# Two pulse lengths, one shifted rate constant

**Question.** Trimethylaluminium pulses of length $t$ give a growth per cycle $y=G(1-e^{-kt})$, with $G=$ 0.1 nm and $k=k_0=$ 20 s⁻¹. Half the measurements use $t_1=1/k_0=$ 50 ms, and half use a saturating pulse. The rate constant then changes to 10, 18, 22 or 40 s⁻¹, while $G$ and both pulses stay the same. Does the variance of the fitted $\ln k$ rise or fall, and by what factor?

**Premises.** $G$ and $k$ are both unknown. The noise is independent and Gaussian, with the same standard deviation $\sigma$ at every pulse length. "Saturating" means the limit $kt\to\infty$. Variances are taken to first order in the noise. The model assumes $\sigma=$ 0.002 nm and $m=$ 4 repeats at each pulse length.

## Comments on the design

**"D-optimal": what is maximised?** The determinant of the Fisher information for $(G,\ln k)$, evaluated at $k_0$. With $x_i=k_0t_i$ and $n_i$ repeats, it is $n_1n_2D^2/\sigma^4$, where

$$|D|=G(1-e^{-x_1})(1-e^{-x_2})\,[h(x_1)-h(x_2)],\qquad h(x)=\frac{x}{e^x-1},\quad x_1<x_2 .$$

**"Half": why equal numbers?** At a fixed total $n_1+n_2$, the product $n_1n_2$ is greatest for $n_1=n_2=m$.

**"Full saturation": why the limit?** The numerator of $h'$ is $e^x-1-xe^x$. It vanishes at $x=0$ and has derivative $-xe^x$, so $h$ decreases for $x>0$. Raising $x_2$ therefore raises both factors that contain it, and $|D|$ approaches its supremum as $x_2\to\infty$.

**"$t=1/k$": where does it come from?** In that limit $|D|=Gx_1e^{-x_1}$. Its derivative is $G(1-x_1)e^{-x_1}$, so the maximum lies at $x_1=1$.

## Comments on the variance

**Which errors enter $\ln k$?** Let $\bar y_1$ and $\bar y_2$ be the means at the short and the saturating pulse, and let $x=kt_1$ with the actual $k$. The saturating pulse fixes $G$, so $\delta G=\delta\bar y_2$. Linearising $\bar y_1=G(1-e^{-x})$ gives

$$\delta\ln k=\frac{\delta\bar y_1-(1-e^{-x})\,\delta\bar y_2}{G\,x e^{-x}} .$$

Each mean has variance $\sigma^2/m$, hence

$$\operatorname{Var}(\ln k)=\frac{\sigma^2}{mG^2}\,v(x),\qquad v(x)=\frac{1+(1-e^{-x})^2}{x^2e^{-2x}} .$$

At $x=1$ this becomes $\sigma^2[e^2+(e-1)^2]/(mG^2)$, where $e$ is the base of natural logarithms.

## Prediction by reasoning

**Small changes.** The signal $xe^{-x}$ is at its maximum at $x=1$, so a small shift of $k$ leaves it unchanged to first order. The share $1-e^{-x}$ of the error in $G$ does change: it grows with $k$. The variance therefore rises for a slightly larger $k$ and falls for a slightly smaller one. The size follows from the slope

$$\left.\frac{d\ln v}{d\ln x}\right|_{x=1}=\frac{2(e-1)}{e^2+(e-1)^2}=0.332.$$

**Doubled $k$.** The loss of signal alone multiplies the variance by $e^2/4=$ 1.85. The numerator of $v$ also grows, but stays below 2. The factor must lie between 1.85 and 2.64.

**Halved $k$.** The loss of signal multiplies the variance by $4/e=$ 1.47. The numerator shrinks, but stays above 1. The factor must lie between 1.05 and 1.47, so the variance rises here too.

## Calculation

The factor is $v(k/k_0)/v(1)$.

| $k$ (s⁻¹) | Predicted factor | Calculated factor | Standard deviation of $\ln k$ |
|---|---|---|---|
| 10 | 1.05 to 1.47 | 1.21 | 0.0354 |
| 18 | 0.967 | 0.977 | 0.0318 |
| 20 | 1 | 1 | 0.0322 |
| 22 | 1.03 | 1.04 | 0.0328 |
| 40 | 1.85 to 2.64 | 2.31 | 0.0488 |

The standard deviations rest on the assumed $\sigma$ and $m$; the factors do not.

**Where does the sign turn?** Write

$$v(x)=\left(\frac{e^x}{x}\right)^2+\left(\frac{e^x-1}{x}\right)^2 .$$

The first bracket is convex because its logarithm $x-\ln x$ is convex. The second equals $\int_0^1e^{sx}\,ds$ and is convex as well. Both are positive, so $v$ is strictly convex. It diverges as $x\to0$ and has a positive slope at $x=1$, so it returns to $v(1)$ at one other point, $x=$ 0.707. A decrease in $k$ lowers the variance down to $k=$ 14.1 s⁻¹ and raises it below that value.

**Can an optimal design be improved by a smaller $k$?** For $\ln k$ alone, yes. The D-criterion minimises the determinant of the joint covariance of $G$ and $\ln k$, which is $\sigma^4/(m^2G^2x^2e^{-2x})$. This determinant rises on both sides of $x=1$, even where the variance of $\ln k$ falls.

The variance of $\ln k$ dips below its value at $k_0$ between $k=$ 14.1 and 20 s⁻¹, whereas the joint determinant has its minimum at $k_0$ itself. Both quantities are plotted against the actual $k$, each divided by its value at $k_0$, with $G$, $\sigma$, $m$, the short pulse $t_1=1/k_0$ and the saturating pulse held fixed.

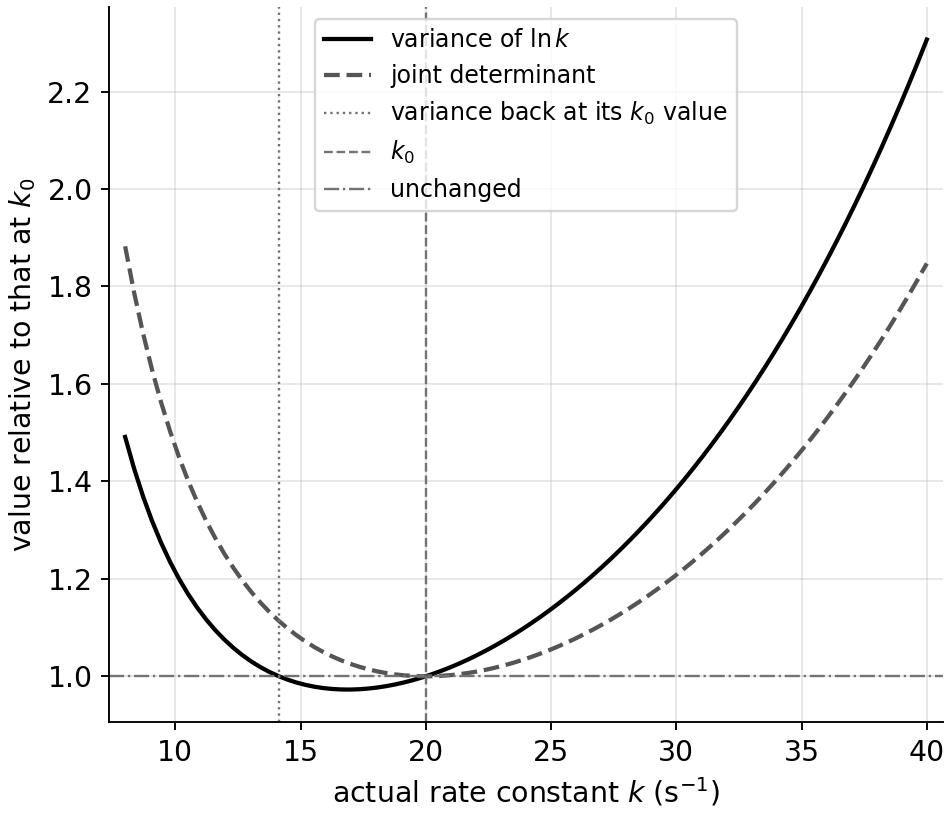

**What if the short pulse is retimed?** Setting $t_1=1/k$ for the new $k$ restores $x=1$. All four factors then become 1: the relative precision of $k$ no longer depends on $k$.